# Multipole polarisabilities and shielding factors of a 1s state

An ion in the field of outside charges is deformed. The multipole moment that it acquires defines a polarisability, and the potential that the deformed electron cloud produces at its own nucleus defines a shielding factor. Both are integrals over the first-order wave function. For a hydrogen-like 1s state this function follows in closed form from a differential equation, without a sum over excited states.

## Premises and conventions

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with the Bohr radius $a_0$ as the unit of length. The derivation rests on three premises.

**The unperturbed system.** One nonrelativistic electron moves about a point nucleus of charge $Z$, held fixed at the origin. Spin plays no part. The Hamiltonian and its nondegenerate ground state are

$$
H_0=-\tfrac12\nabla^2-\frac Zr,\qquad \psi_0=\left(\frac{Z^3}{\pi}\right)^{1/2}e^{-Zr},\qquad E_0=-\frac{Z^2}{2}. \tag{1}
$$

**The perturbation.** The sources of the external field lie outside the ion. We express this by taking the external potential to satisfy Laplace's equation at all $r$, so that it is a sum of terms $r^lY_{lm}$. The term $l=0$ is a constant and leaves the wave function unchanged. We consider one axial term and write the added potential energy of the electron as

$$
H'=\lambda V_l,\qquad V_l=r^lP_l(\cos\theta),\qquad l\ge1, \tag{2}
$$

where $P_l$ is a Legendre polynomial. Since the electron has charge $-1$, the external electrostatic potential is $\phi=-\lambda V_l$. For $l=1$, $\lambda$ is the electric field along $z$. For $l=2$ we have $V_2=z^2-\tfrac12(x^2+y^2)$, and the field gradient, defined as $\phi_{zz}=\partial^2\phi/\partial z^2$, equals $-2\lambda$.

**Linear response.** The wave function and the energy are expanded as formal power series in $\lambda$,

$$
\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots,\qquad E=E_0+\lambda E_1+\lambda^2E_2+\dots,
$$

and the response coefficients are defined by the terms linear in $\lambda$ of the induced moment and potential. We take $\psi_1$ real and impose $\langle\psi_0|\psi_1\rangle=0$, which keeps $\psi$ normalised to first order.

Two elementary integrals will be needed. The first is the orthogonality of the Legendre polynomials,

$$
\int\frac{d\Omega}{4\pi}\,P_lP_{l'}=\frac{\delta_{ll'}}{2l+1}. \tag{3}
$$

The second gives the radial moments of the ground state for integer $p\ge-2$:

$$
\langle r^p\rangle=4Z^3\int_0^\infty r^{p+2}e^{-2Zr}\,dr=\frac{(p+2)!}{2\,(2Z)^p}. \tag{4}
$$

## The Sternheimer equation

Insert the series into $(H_0+\lambda V_l)\psi=E\psi$ and collect the terms of first order:

$$
(H_0-E_0)\psi_1=-(V_l-E_1)\psi_0 .
$$

Projection on $\psi_0$ removes the left side and gives $E_1=\langle\psi_0|V_l|\psi_0\rangle$. This vanishes by (3), because $\psi_0$ is spherical and $l\ge1$. There remains the inhomogeneous differential equation

$$
(H_0-E_0)\psi_1=-V_l\psi_0, \tag{5}
$$

which is the Sternheimer equation of the problem. The terms of second order are $(H_0-E_0)\psi_2=-V_l\psi_1+E_2\psi_0$, and the same projection gives

$$
E_2=\langle\psi_0|V_l|\psi_1\rangle . \tag{6}
$$

Since $\psi_0$ has no nodes, we may write $\psi_1=F\psi_0$ without loss of generality. The product rule gives

$$
\nabla^2(F\psi_0)=F\,\nabla^2\psi_0+2\nabla F\cdot\nabla\psi_0+\psi_0\nabla^2F .
$$

In $(H_0-E_0)F\psi_0$ the terms with undifferentiated $F$ add up to $F(H_0-E_0)\psi_0=0$. In the cross term we use $\nabla\psi_0=-Z\hat{\mathbf r}\,\psi_0$. After division by $-\psi_0/2$, equation (5) becomes

$$
\nabla^2F-2Z\frac{\partial F}{\partial r}=2r^lP_l(\cos\theta).
$$

The operator on the left is invariant under rotations, so we seek a solution with the angular dependence of the source, $F=f(r)P_l(\cos\theta)$. The angular part of the Laplacian then contributes $-l(l+1)/r^2$, and we obtain the radial Sternheimer equation

$$
\mathcal Lf\equiv f''+\left(\frac2r-2Z\right)f'-\frac{l(l+1)}{r^2}f=2r^l . \tag{7}
$$

Replacing $P_l$ by any spherical harmonic of order $l$ leads to the same radial equation. The coefficients found below therefore hold for every $m$, and in linear response each multipole of the external field induces a density change of its own angular form.

## Solution of the radial equation

The operator $\mathcal L$ turns a power of $r$ into two powers:

$$
\mathcal Lr^p=\bigl[p(p+1)-l(l+1)\bigr]r^{p-2}-2Zp\,r^{p-1}.
$$

The choice $p=l+1$ produces the required $r^l$ through the second term, together with an unwanted $r^{l-1}$. The choice $p=l$ makes the bracket vanish and produces $r^{l-1}$ alone:

$$
\mathcal Lr^{l+1}=2(l+1)\,r^{l-1}-2Z(l+1)\,r^l,\qquad \mathcal Lr^l=-2Zl\,r^{l-1}.
$$

Two terms thus suffice. With $f=Ar^l+Br^{l+1}$, the coefficients of $r^l$ and $r^{l-1}$ in (7) give

$$
-2Z(l+1)B=2,\qquad 2(l+1)B-2ZlA=0 .
$$

Hence $B=-1/[Z(l+1)]$ and $A=-1/(Z^2l)$, and

$$
\boxed{\;\psi_1=-\left[\frac{r^l}{Z^2l}+\frac{r^{l+1}}{Z(l+1)}\right]P_l(\cos\theta)\,\psi_0\;} \tag{8}
$$

This function is regular at the origin and square integrable, and it is orthogonal to $\psi_0$ by (3). It is also the unique solution with these properties. The difference of two such solutions would be an eigenfunction of $H_0$ with eigenvalue $E_0$. As the ground state is nondegenerate, that difference is a multiple of $\psi_0$, and orthogonality makes the multiple zero.

The first-order change of the electron number density is

$$
\delta n=2\lambda\psi_0\psi_1=\lambda\,n_l(r)P_l(\cos\theta),\qquad n_l(r)=2f(r)\,\psi_0^2(r). \tag{9}
$$

Because $f$ is negative for all $r>0$, the density decreases where the perturbation raises the potential energy and increases where it lowers it.

## The multipole polarisability

We define the electric moment of order $l$ as the integral of the charge density times $r^lP_l$. For the electron it is $Q_l=-\langle\psi|V_l|\psi\rangle$. The polarisability is defined by $Q_l=\alpha_l\lambda$ to first order. From (9) and (6),

$$
\alpha_l=-2\langle\psi_0|V_l|\psi_1\rangle=-2E_2, \tag{10}
$$

so the second-order energy shift is $-\tfrac12\alpha_l\lambda^2$.

Insert (8). The angular integral gives $1/(2l+1)$, and the radial integrals are moments of the ground state:

$$
\alpha_l=\frac{2}{2l+1}\left[\frac{\langle r^{2l}\rangle}{Z^2l}+\frac{\langle r^{2l+1}\rangle}{Z(l+1)}\right].
$$

By (4), $\langle r^{2l}\rangle=(2l+2)!/(2\cdot4^lZ^{2l})$ and $\langle r^{2l+1}\rangle=\langle r^{2l}\rangle\,(2l+3)/(2Z)$. Therefore

$$
\alpha_l=\frac{(2l+2)!}{(2l+1)\,4^lZ^{2l+2}}\left[\frac1l+\frac{2l+3}{2(l+1)}\right].
$$

The bracket equals

$$
\frac{2l^2+5l+2}{2l(l+1)}=\frac{(2l+1)(l+2)}{l\,(2l+2)} .
$$

The factor $2l+1$ cancels, and $2l+2$ reduces the factorial by one step:

$$
\boxed{\;\alpha_l=\frac{(l+2)\,(2l+1)!}{l\,4^l\,Z^{2l+2}}\;} \tag{11}
$$

The atomic unit of $\alpha_l$ is $4\pi\varepsilon_0\,a_0^{2l+1}$.

## The shielding factor

The density change (9) is itself the source of a potential. The potential energy that it gives to a test charge $-1$ at $\mathbf r$ is

$$
\delta U(\mathbf r)=\int\frac{\delta n(\mathbf s)}{|\mathbf r-\mathbf s|}\,d^3s .
$$

Expand $1/|\mathbf r-\mathbf s|$ in Legendre polynomials of the angle between $\mathbf r$ and $\mathbf s$. By the addition theorem and the orthogonality of spherical harmonics, the angular integration selects the term of order $l$:

$$
\delta U=\frac{4\pi\lambda}{2l+1}P_l(\cos\theta)\left[\frac{1}{r^{l+1}}\int_0^r n_l\,s^{l+2}\,ds+r^l\int_r^\infty n_l\,s^{1-l}\,ds\right].
$$

Near the origin $n_l$ is proportional to $s^l$. The first term in the bracket is therefore of order $r^{l+2}$, and extending the second integral down to zero changes the bracket by a term of that same order. The leading part of $\delta U$ is thus proportional to $r^lP_l$, like the applied perturbation. The nucleus and the unperturbed cloud have spherical potentials and add nothing to this angular component.

We define the shielding factor $\gamma_l$ by

$$
\lambda V_l+\delta U=(1-\gamma_l)\,\lambda\,r^lP_l+O(r^{l+2}). \tag{12}
$$

With this sign convention, $\gamma_l>0$ means that the induced field opposes the applied one at the nucleus. Comparison with the expansion of $\delta U$ gives

$$
\gamma_l=-\frac{4\pi}{2l+1}\int_0^\infty n_l\,s^{1-l}\,ds=-2\langle\psi_0|W_l|\psi_1\rangle,\qquad W_l=\frac{P_l(\cos\theta)}{r^{l+1}} . \tag{13}
$$

When (8) is inserted, the factor $r^{-l-1}$ reduces its two powers to $r^{-1}$ and $r^0$, whatever the value of $l$. Using $\langle r^{-1}\rangle=Z$ from (4),

$$
\gamma_l=\frac{2}{2l+1}\left[\frac{\langle r^{-1}\rangle}{Z^2l}+\frac{1}{Z(l+1)}\right]=\frac{2}{(2l+1)Z}\left[\frac1l+\frac1{l+1}\right].
$$

The last bracket is $(2l+1)/[l(l+1)]$, so

$$
\boxed{\;\gamma_l=\frac{2}{l(l+1)\,Z}\;} \tag{14}
$$

The factor is positive for every $l$: a 1s electron shields its nucleus against each multipole. The first three orders of (11) and (14) are as follows.

| $l$ | Multipole | $Z^{2l+2}\alpha_l$ | $Z\gamma_l$ |
|---|---|---|---|
| 1 | dipole | 4.5 | 1 |
| 2 | quadrupole | 15 | 1/3 |
| 3 | octupole | 131.25 | 1/6 |

Equation (13) also shows where the shielding originates. In the variable $t=2Zs$ its integrand, divided by $\gamma_l$, is $[(l+1)t+lt^2/2]\,e^{-t}/(2l+1)$. Integrating from $T=2ZR$ to infinity gives the fraction of $\gamma_l$ that comes from outside a sphere of radius $R$:

$$
w_l(R)=\left[1+T+\frac{l\,T^2}{2(2l+1)}\right]e^{-T}. \tag{15}
$$

## Sum rules

Expanding the solution of (5) in the eigenstates $|\nu\rangle$ of $H_0$ gives $\psi_1=-\sum_{\nu\ne0}|\nu\rangle\langle\nu|V_l|0\rangle/(E_\nu-E_0)$, where the sum includes the integral over the continuum and $E_\nu$ denotes an unperturbed level. Equations (10) and (13) then read

$$
\alpha_l=2\sum_{\nu\ne0}\frac{|\langle\nu|V_l|0\rangle|^2}{E_\nu-E_0},\qquad
\gamma_l=2\sum_{\nu\ne0}\frac{\langle0|W_l|\nu\rangle\langle\nu|V_l|0\rangle}{E_\nu-E_0}.
$$

The closed forms (11) and (14) are the values of these sums.

For $l=1$ the shielding factor follows independently from a commutator. For this argument let $H_0$ describe $N$ electrons about the fixed nucleus, with their mutual repulsion, and let $\psi_0$ be a real, nondegenerate ground state, which then has definite parity. Put

$$
V=\sum_i z_i,\qquad W=\sum_i\frac{z_i}{r_i^3},\qquad D=\sum_i\frac{\partial}{\partial z_i}.
$$

Parity gives $E_1=0$, so (5) and (13) hold with these operators. The operator $D$ generates a common translation of all electrons, which leaves their kinetic energy and their repulsion unchanged. Differentiating the nuclear attraction gives $[D,H_0]=ZW$. With $\langle\psi_0|(H_0-E_0)=0$ and (5),

$$
Z\langle\psi_0|W|\psi_1\rangle=\langle\psi_0|D(H_0-E_0)|\psi_1\rangle=-\langle\psi_0|DV|\psi_0\rangle .
$$

The derivative of $V$ under $D$ is $N$, so an integration by parts over all electron coordinates yields

$$
\langle\psi_0|DV|\psi_0\rangle=N+\tfrac12\int V\,D(\psi_0^2)\,d\tau=N-\frac N2=\frac N2 .
$$

It follows that

$$
\gamma_1=\frac NZ . \tag{16}
$$

For $N=1$ this agrees with (14), and it was obtained without the explicit form of $\psi_1$.

## A closed 1s shell

For two electrons in a spin singlet, take as the spatial trial function a product of two orbitals of the form (1), with $Z$ replaced by a variational parameter $\zeta$. Each electron has kinetic energy $\zeta^2/2$ and nuclear attraction energy $-Z\zeta$. By Gauss's law, one electron's cloud gives the other the potential energy $[1-(1+\zeta r)e^{-2\zeta r}]/r$, whose average over the orbital is $5\zeta/8$. The total energy and the position of its minimum are

$$
E(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta,\qquad \zeta=Z-\tfrac5{16}. \tag{17}
$$

We now add a model assumption: each electron responds to the external field independently, with the Hamiltonian $-\tfrac12\nabla^2-\zeta/r$, and the induced potential $\delta U$ is not fed back into the perturbation. The density change is then twice (9), with $\zeta$ in place of $Z$, and so

$$
\alpha_l^{\rm shell}=\frac{2(l+2)(2l+1)!}{l\,4^l\,\zeta^{2l+2}},\qquad \gamma_l^{\rm shell}=\frac{4}{l(l+1)\,\zeta}. \tag{18}
$$

For $l=1$ the model gives $2/\zeta$, whereas (16) requires $2/Z$ of two interacting electrons. The model therefore overestimates dipole shielding by the factor $Z/\zeta$.

## Illustration: the field gradient at a lithium nucleus in stressed LiF

LiF has the rock-salt structure. The external field gradient at a lattice site is a traceless symmetric tensor, and cubic symmetry forces such a tensor to vanish. We produce a gradient by compressing the crystal along $[001]$, taken as the $z$ axis.

The Li⁺ ion at the origin is described by (18). All other ions are modelled as point charges $\pm q$, with the assumed value $q=$ 1, at the sites of the homogeneously strained lattice. The origin remains a centre of inversion, which excludes odd $l$, and $z$ remains a fourfold axis, which excludes the $l=2$ terms with $m\ne0$. The quadrupole part of the perturbation thus has the form (2).

**Strain.** Let the compressive stress have magnitude $\sigma$, so that $\sigma_{zz}=-\sigma$ and the other components vanish. Hooke's law for a cubic crystal gives $\sigma_{zz}-\sigma_{xx}=(C_{11}-C_{12})(e_{zz}-e_{xx})$. The tetragonal distortion is therefore

$$
\eta\equiv e_{zz}-e_{xx}=-\frac{\sigma}{C_{11}-C_{12}} . \tag{19}
$$

**Lattice gradient.** The crystal is a stack of checkerboard planes at heights $z=jc$, with nearest-neighbour distance $b$ within a plane. Without stress $b=c=d$, where $d$ is half the lattice constant. Under stress $c/b=1+\eta$ to first order.

A square cell of side $2b$ holds four ions and has the structure factor $[1-(-1)^h][1-(-1)^k]$, which is 4 when $h$ and $k$ are both odd and zero otherwise. Plane $j$ therefore carries the surface charge density

$$
(-1)^j\,\frac{q}{b^2}\sum_{h,k\ \rm odd}e^{i\pi(hx+ky)/b},
$$

where the indices take both signs. Each wave has wave number $G=g/b$, with $g=\pi\sqrt{h^2+k^2}$. By Poisson's equation its potential is the wave itself multiplied by $(2\pi/G)\,e^{-G|z-jc|}$. Differentiate twice with respect to $z$ at the origin, and sum the planes $j\ne0$ with the geometric series $\sum_{j\ne0}(-1)^je^{-G|j|c}=-2/(e^{Gc}+1)$. The result is

$$
\phi_{zz}=\phi_{zz}^{(0)}(b)-\frac{4\pi q}{b^3}\sum_{h,k\ \rm odd}\frac{g}{e^{gc/b}+1},
$$

where $\phi_{zz}^{(0)}$ comes from the other ions of the plane $j=0$ and does not depend on $c$.

Summation by planes yields the periodic solution of Poisson's equation with zero mean, which has the symmetry of the lattice. Hence $\phi_{zz}=0$ at $c=b$, and the term linear in $\eta$ follows by differentiating with respect to $c/b$. The unevaluated $\phi_{zz}^{(0)}$ drops out, and to this order $b$ may be replaced by $d$:

$$
\phi_{zz}=\frac{qS\eta}{d^3},\qquad S=\pi\sum_{h,k\ \rm odd}\frac{g^2}{\cosh^2(g/2)} . \tag{20}
$$

The terms with $|h|,|k|\le9$ give $S=$ 11.90, and extending the sum to 13 leaves these figures unchanged. In SI units the expression for $\phi_{zz}$ is multiplied by $e/4\pi\varepsilon_0$.

**Numbers.** We use the compiled room-temperature lattice constant 4.028 Å (listed in *Compression behavior of lithium fluoride*, NSF PAR) and the compiled elastic constants $C_{11}=$ 113.55 GPa and $C_{12}=$ 47.6 GPa (Oses 2018). Then $d=$ 2.014 Å. For a stress of 100 MPa, equation (19) gives $\eta=$ −0.00152, and (20) gives the lattice gradient

$\phi_{zz}=$ −3.18 × 10¹⁸ V/m²,

which corresponds to $\lambda=$ 1.64 × 10⁻⁴ in atomic units. The sign of $\lambda$ is positive: the compression brings the two anions on the $z$ axis closer and raises the potential energy of an electron along that axis.

For lithium $Z=$ 3, so (17) gives $\zeta=$ 2.6875. From (18), $\alpha_2^{\rm shell}=$ 0.0796 atomic units and $\gamma_2^{\rm shell}=2/(3\zeta)=$ 0.248. The shell flattens along $z$ and acquires the quadrupole moment $Q_2=\alpha_2^{\rm shell}\lambda=$ 1.30 × 10⁻⁵ $ea_0^2$. By (15), with $\zeta$ in place of $Z$, the part of the shielding that arises farther than $d/2$ from the nucleus is 0.12 per cent of the whole.

According to (12), the gradient at the lithium nucleus in this model of a 1s shell among point charges is

$(1-\gamma_2^{\rm shell})\,\phi_{zz}=$ −2.39 × 10¹⁸ V/m².

The two 1s electrons cancel 24.8 per cent of the lattice gradient. Since both the applied and the induced gradient are linear in $\eta$, this fraction is independent of the stress.

How much of the applied quadrupole potential does the shell cancel away from the nucleus? The figure shows the cancelled fraction $-\delta U/(\lambda V_2)$, from the Legendre expansion of $\delta U$, for the two electrons of Li⁺ with $\zeta=$ 2.6875. It starts from the shielding factor $\gamma_2^{\rm shell}=$ 0.248 at the nucleus, falls across the electron cloud, and has joined the tail $\alpha_2^{\rm shell}/r^5$ of the induced quadrupole moment well before the nearest neighbours at $d=$ 3.81 $a_0$.

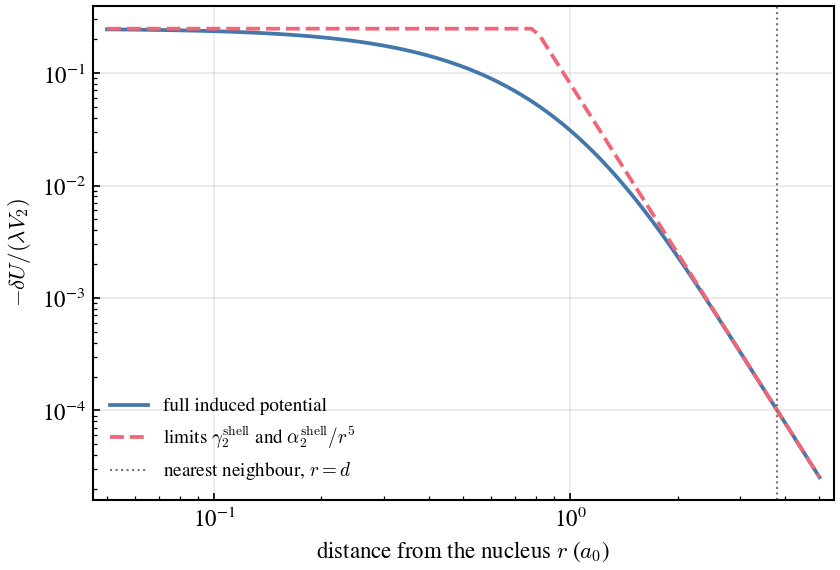

